# Interpolating a band from a few wavevectors

Our model is a chain with two sites per cell, with hopping $t_1$ inside a cell and a weaker $t_2 = 0.8\,t_1$ between cells. The exact lower band is known:

$$E(k) = -\sqrt{t_1^2 + t_2^2 + 2t_1t_2\cos k}.$$

Suppose we could afford it at only a few equally spaced wavevectors. We Fourier transform those energies into effective hoppings between cells, then sum the hoppings back at any $k$ we like. The one setting is the number of mesh points, $n$. It fixes how far the hoppings reach: $n/2$ cells.

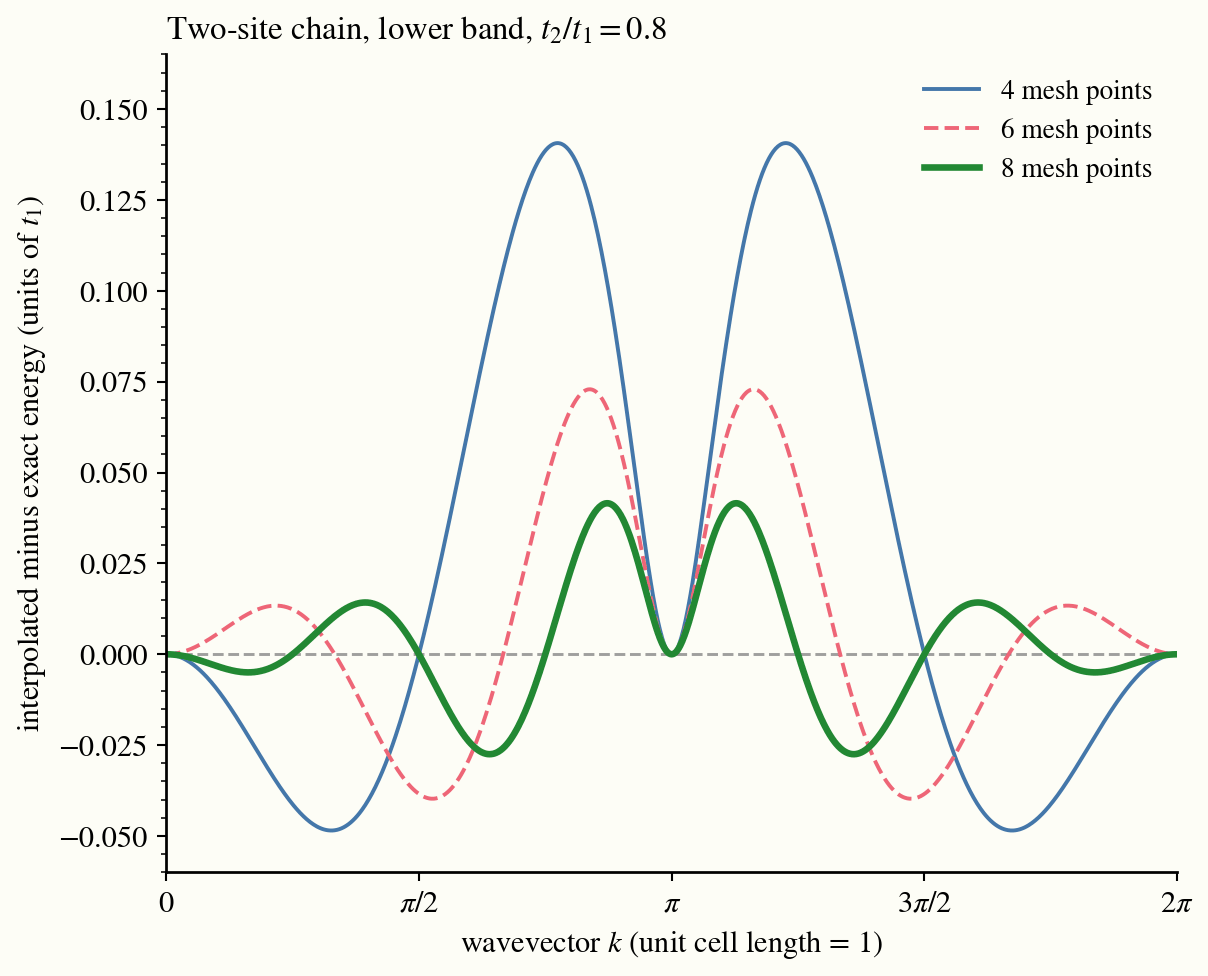

Start with the blue curve and find where it meets the dashed grey line. Those places are its mesh points, where the method returns its input. Now follow the thick green curve: it meets the line there too, and again halfway between. So a test on the mesh always passes, however coarse the mesh. Test between the points.

Now come to the centre, $k=\pi$. All three curves touch zero here, so every mesh gets the top of this band exactly right. But look at what they do on either side: they rise. The interpolated band lies too high on both flanks of a correct maximum, so its top is too blunt.

How blunt? For four points the sum is short enough to write down, in units of $t_1$:

$$E_4(k) = -1.140 - 0.800\cos k + 0.140\cos 2k.$$

Differentiate twice at $\pi$ and you get a curvature of $-1.36$. The exact band gives $-t_2/(t_1-t_2) = -4$. Effective mass goes as one over curvature, so the blue mesh makes a hole at the band top almost three times too heavy, at a point where its energy error is zero.

The trouble sits here because the gap to the upper band is smallest at $\pi$, only $2(t_1-t_2) = 0.4\,t_1$. The band turns over sharply, and a sharp turn needs long-range hoppings, which a coarse mesh doesn't have.

What does a finer mesh buy? Read the height of the tallest hump for each colour, and divide each by the one before. Each extra pair of mesh points removes a little less than half of the error, and the second pair removes a smaller share than the first.

Theory says where this is heading. At long range the hoppings of this band fall as $(t_2/t_1)^R/R^{3/2}$, with $R$ the distance in cells. Two more mesh points extend the reach by one cell, so on very fine meshes each pair leaves about 0.8 of the error. Bring $t_2$ closer to $t_1$ and that factor approaches one: the smaller the gap, the less each new point buys.